Hi Thandeka,

About your 1 mm electrode pair: the $b=1.80a$ mask meets your 80 fF limit bare, but not under the thick coating of relative permittivity 7. For the coated version, go one step narrower, to $b=1.41a$. You can check this by counting field lines in the maps below. They are exact solutions for two long, infinitely thin strips at $\pm V/2$, with slot width $2a$ and outer edges at $\pm b$. The substrate has relative permittivity 9, with air above.

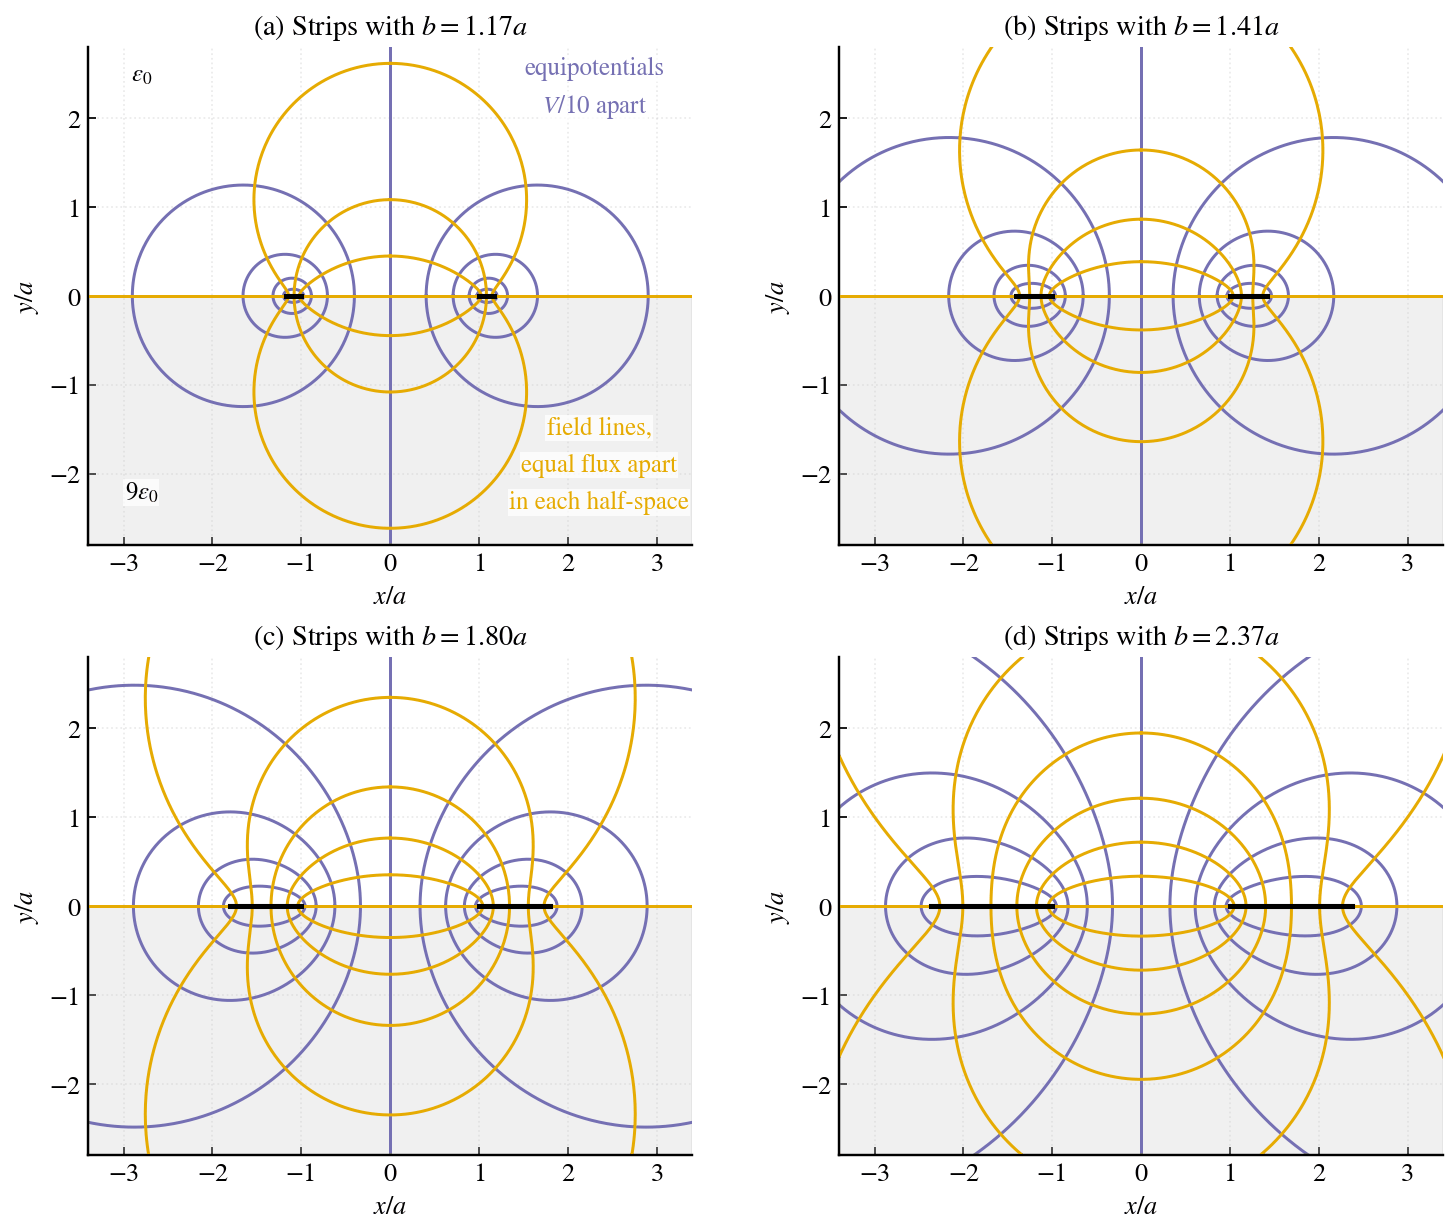

Start with one cell of the net in panel (c). On the centre line above the slot, go from the first yellow arch to the second, then sideways to the next equipotential. Both distances are about $0.4a$, so the cell is roughly a square.

Call its side $s$. The potential drops by $V/10$ across it, so the field is about $V/(10s)$. The flux tube between the two arches is also $s$ wide, so per unit length of electrode it carries

$$\varepsilon\,\frac{V}{10s}\,s=\frac{\varepsilon V}{10}.$$

The size cancels, so a large cell far out counts as much as a tiny one at a strip edge. The curved cells count fully too: keep halving both spacings, and the pieces tend to true squares.

If there are $N$ tubes in each half-space, the capacitance per unit length is therefore

$$C=\frac{N}{10}\,(\varepsilon_{\text{below}}+\varepsilon_{\text{above}}).$$

To get $N$, count the yellow curves that leave the upper face of the right-hand strip, then add one. The extra one is there because the horizontal yellow lines at the strip's two edges bound the first and last tubes. Count at the metal, not along the centre line, since some arches close outside the frame. In panel (a), three curves leave the strip, so $N=4$.

The same maps serve for your coated device. Yellow lines run along the bare interface, in the slot and outside the strips, and no field line crosses it. Changing the upper material at fixed voltage therefore leaves the field pattern alone and only changes how much charge each upper tube carries. In air, a lower tube carries nine times the charge of its mirror image above, although the two look identical.

For 1 mm of electrode, each step in $N$ is worth:

- **Bare:** $(9+1)\varepsilon_0/10$ gives 8.85 fF, so 80 fF allows $N$ up to 9.0.
- **Coated:** $(9+7)\varepsilon_0/10$ gives 14.2 fF, so 80 fF allows $N$ up to 5.6.

Now count panels (b) and (c). The coated limit falls between them, while the bare limit clears even panel (d). The fraction of a tube left over in (b) is your margin for real metal thickness and for the fields at the electrode ends, both of which raise the capacitance.

The count also shows why I wouldn't go narrower than you need. From (d) back to (a), the strips shrink from $1.37a$ to $0.17a$, a factor of eight. Compare the two values of $N$: the capacitance doesn't even halve. For the same metal thickness and slot width, though, the resistance along each strip goes up eightfold.

Two things to check before you order the mask:

1. **Is the coating much thicker than the slot is wide?** I've assumed that it fills the space above the strips as far as the field matters. A thinner layer adds less capacitance, and the $1.80a$ mask might then survive, but that needs its own calculation.
2. **Is the conducting channel fully removed under the electrodes?** If any of it remains, the field below is no longer the one drawn, and this count doesn't apply.

If both answers are yes, go with (b). You can keep whatever slot width you had planned: at fixed $b/a$, scaling the whole cross-section leaves $N$ unchanged.

Best,
Mateo